MASSIVE DIRAC BANDS FROM A STAGGERED HONEYCOMB POTENTIAL

Statement

Model. A graphene layer aligned on h-BN is represented by a honeycomb lattice with one orthonormal orbital per site. The substrate enters as a site energy +D on sublattice A and −D on sublattice B, with D > 0, the same in every cell. Nearest neighbours are coupled by −t, with t > 0. Spin is left out, since it would merely double every level.

Geometry. The lattice constant is a. The three B neighbours of an A site are displaced from it by
δ₁ = (0, a/√3), δ₂ = (a/2, −a/(2√3)), δ₃ = (−a/2, −a/(2√3)).
The valleys are K_τ = τ(4π/(3a), 0) with τ = ±1, and q = k − K_τ is the wavevector measured from a valley.

Results. With f(k) = Σⱼ exp(ik·δⱼ) and ε(k) = √(D² + t²|f(k)|²):

(1) The bands are E = sε(k), with s = +1 (upper) and s = −1 (lower).
(2) The gap is direct, equals 2D and lies at K_τ. The upper band-edge state lives wholly on A, the lower one wholly on B.
(3) With ħv = √3at/2, the electron mass at the upper edge and the hole mass at the lower edge are both m = D/v².
(4) To leading order in qa, the Berry curvature is
Ω = −sτ(ħv)²D/(2ε³), with ε = √(D² + (ħvq)²).
It has opposite signs in the two valleys and in the two bands.

Conventions. Bloch sums carry the phase exp(ik·r) of the actual site position r. For a normalised eigenvector u(k), the Berry connection is A = i⟨u|∇u⟩, with the gradient taken in k, and Ω = ∂ₓA_y − ∂_yAₓ.

Worked values

Take an assumed gap 2D = 50 meV, an assumed hopping t = 3 eV and an assumed lattice constant a = 2.5 Å. The model then gives:

Velocity v: 9.87 × 10⁵ m/s
Mass m: 0.00452 free-electron masses
|Ω| at K_τ: 338 nm²
Wavevector q = D/(ħv): 0.0385 nm⁻¹
|Ω| at that q: 119 nm²
Weight of the upper state on A at that q: 0.854

Derivation 1: eigenvectors of the Bloch matrix

Bands. Let N be the number of cells. The Bloch sums are |A,k⟩ = N^(−1/2) Σ exp(ik·r)|r⟩ over the A sites, and likewise for B. Each A site couples to three B sites, so ⟨A,k|H|B,k⟩ = −tf(k). In the basis (A, B),

H(k) = [ D, −tf ; −tf*, −D ].

Its trace is zero and its determinant is −D² − t²|f|², which gives E = ±ε.

Gap. At K_τ the three phases in f are 1, exp(2πiτ/3) and exp(−2πiτ/3). Their sum vanishes. Since ε ≥ D everywhere, the minimum of the upper band and the maximum of the lower band both lie there, at +D and −D. The matrix at K_τ is diagonal, so the upper state is (1, 0) and the lower one (0, 1).

Velocity and mass. Differentiation of f at K_τ gives ∂f/∂kₓ = −τ√3a/2 and ∂f/∂k_y = i√3a/2. Hence, to first order in q,

−tf = ħv(τqₓ − iq_y), ħv = √3at/2.

It follows that t²|f|² = (ħvq)² up to terms of third order, and

E = s[D + (ħvq)²/(2D) + …].

Comparison with ħ²q²/(2m) gives m = D/v² for electrons at the upper edge and for holes at the lower one.

Curvature. Where f ≠ 0, write −tf = ε sin θ exp(−iφ) and D = ε cos θ. Normalised eigenvectors are

u₊ = (cos(θ/2), exp(iφ) sin(θ/2)),
u₋ = (−exp(−iφ) sin(θ/2), cos(θ/2)).

Their Berry connections are A = −s sin²(θ/2)∇φ = −(s/2)(1 − cos θ)∇φ. The curl of ∇φ vanishes, so

Ω = (s/2)[∇(cos θ) × ∇φ]_z.

This holds on the full lattice wherever f ≠ 0. Near K_τ, the linear form of −tf shows that φ equals τ times the polar angle of q, up to a constant. Thus ∇φ has magnitude 1/q and points along τ times the azimuthal direction. The other gradient is radial:

d(cos θ)/dq = d(D/ε)/dq = −D(ħv)²q/ε³.

The product is Ω = −sτ(ħv)²D/(2ε³). In the linearised model the component exp(iφ) sin(θ/2) equals ħv(τqₓ + iq_y)/√(2ε(ε + D)), which is smooth at q = 0. The formula therefore extends to that point.

For the worked parameters, at q = D/(ħv) along +x from K₊, the full-lattice curvature agrees with result (4) to within 1 percent.

The curvature peak at the valley becomes taller and narrower as the gap shrinks. The curves show |Ω| from result (4) along a line through K_τ with q_y = 0, for three values of the gap 2D, with t = 3 eV and a = 2.5 Å held fixed.

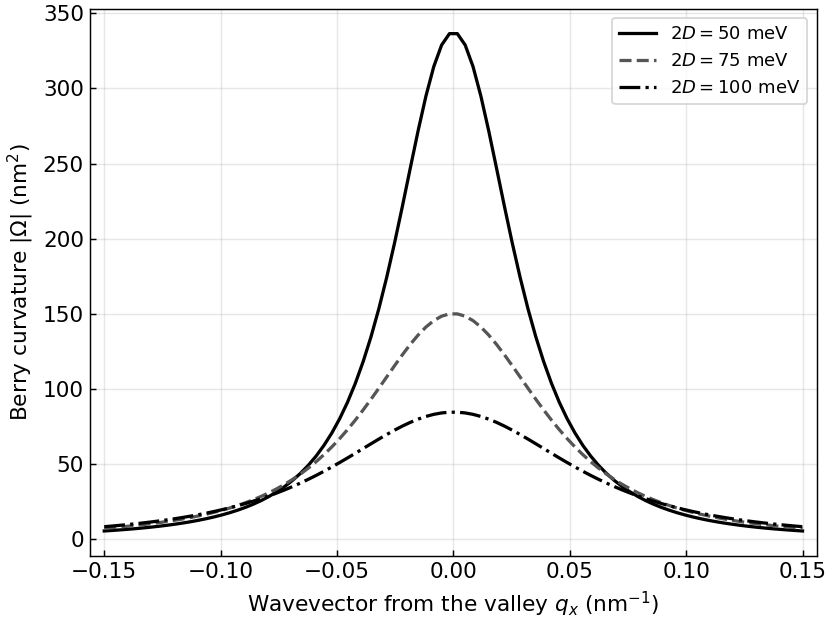

Derivation 2: squaring the Hamiltonian and using projectors

Bands. Split H = T + DΣ, where T is the hopping and Σ is +1 on A and −1 on B. Hopping changes the sublattice, so TΣ + ΣT = 0 and

H² = T² + D².

The operator T² makes two hops. From any site, three of the nine two-hop paths return to the start. The other six end at the displacements ±b₁, ±b₂, ±b₃, where
b₁ = (a, 0), b₂ = (−a/2, √3a/2), b₃ = (−a/2, −√3a/2).
On a Bloch sum of either sublattice, T² therefore has the eigenvalue t²g(k), with

g(k) = 3 + 2 Σₗ cos(k·bₗ).

Multiplying out f*f gives the same sum, so g = |f|². At each k there are two states, on which H² = ε² and the trace of H is D − D = 0. One eigenvalue is therefore +ε and the other −ε.

Gap. At K_τ each phase K_τ·bₗ equals 4πτ/3 up to a multiple of 2π, so each cosine is −1/2 and g = 0. A Hermitian operator whose square is zero is itself zero. Hence T = 0 on these two states and H = DΣ: the energies are ±D and each state occupies one sublattice. Since g = |f|² ≥ 0, these are the band edges.

Velocity and mass. Expand g in q. The linear terms share one sine factor and cancel, because b₁ + b₂ + b₃ = 0. The quadratic terms give

g = (1/2) Σₗ (q·bₗ)² + … = (3/4)a²q² + …

Therefore t²g = (ħvq)² + … with ħv = √3at/2. The second derivative of ε at K_τ is (ħv)²/D, and m = ħ²/((ħv)²/D) = D/v².

Algebra of the valley. Near K_τ write T = qₓX + q_yY, dropping second-order terms. Matching T² to (ħvq)² requires

X² = Y² = (ħv)², XY + YX = 0.

Both X and Y change the sublattice, so XY is diagonal, and its trace is half that of XY + YX, namely zero. One element fixes it. From −it Σⱼ δⱼ exp(iK_τ·δⱼ), the AB elements of X and Y are τħv and −iħv. The AA element of XY is then τħv · iħv, and

XY = iτ(ħv)²Σ.

Curvature from projectors. Let P = |u⟩⟨u|. Since ⟨u|∂u⟩ is imaginary, ∂P|u⟩ = (1 − P)|∂u⟩. Therefore

i Tr(P[∂ₓP, ∂_yP]) = i⟨∂ₓu|(1 − P)|∂_yu⟩ − i⟨∂_yu|(1 − P)|∂ₓu⟩.

The two terms with P cancel, and what remains is ∂ₓA_y − ∂_yAₓ = Ω.

Because H² = ε², the projector on band s is P = (1 + sH/ε)/2. Derivatives of 1/ε multiply H and drop out, since Tr(H[H, M]) = 0 for any matrix M. The trace of a commutator of matrices is zero as well. This leaves

Ω = (is/8) Tr(H[X, Y])/ε³.

With [X, Y] = 2iτ(ħv)²Σ and Tr(HΣ) = 2D,

Ω = −sτ(ħv)²D/(2ε³).

At q = 0 the projector formula contains H and its first derivatives alone, to which the dropped terms contribute nothing. The value |Ω| = (ħv)²/(2D²) at K_τ therefore belongs to the full lattice model for any D > 0.

What each route assumes

Both routes assume orthonormal orbitals, lattice periodicity, real and equal nearest-neighbour hoppings, and site energies ±D. For result (4) away from K_τ, both also linearise the hopping in q.

Derivation 1 uses a two-state Bloch matrix and differentiable eigenvectors. If hopping within a sublattice is included and is equal on A and B, it adds a multiple h₀(k) of the unit matrix. The eigenvectors and the curvature stay as they are, and both energies shift by h₀(k). Results (2) and (3) for the gap and mass then have to be worked out anew from the shifted bands.

Derivation 2 needs no choice of phase for the eigenvectors. It does require that T anticommute with Σ. A term h₀(k) ≠ 0 breaks the relation H² = T² + D² and must be subtracted before squaring. The two-state space at each k is used to fix the signs of the energies and to build the projectors.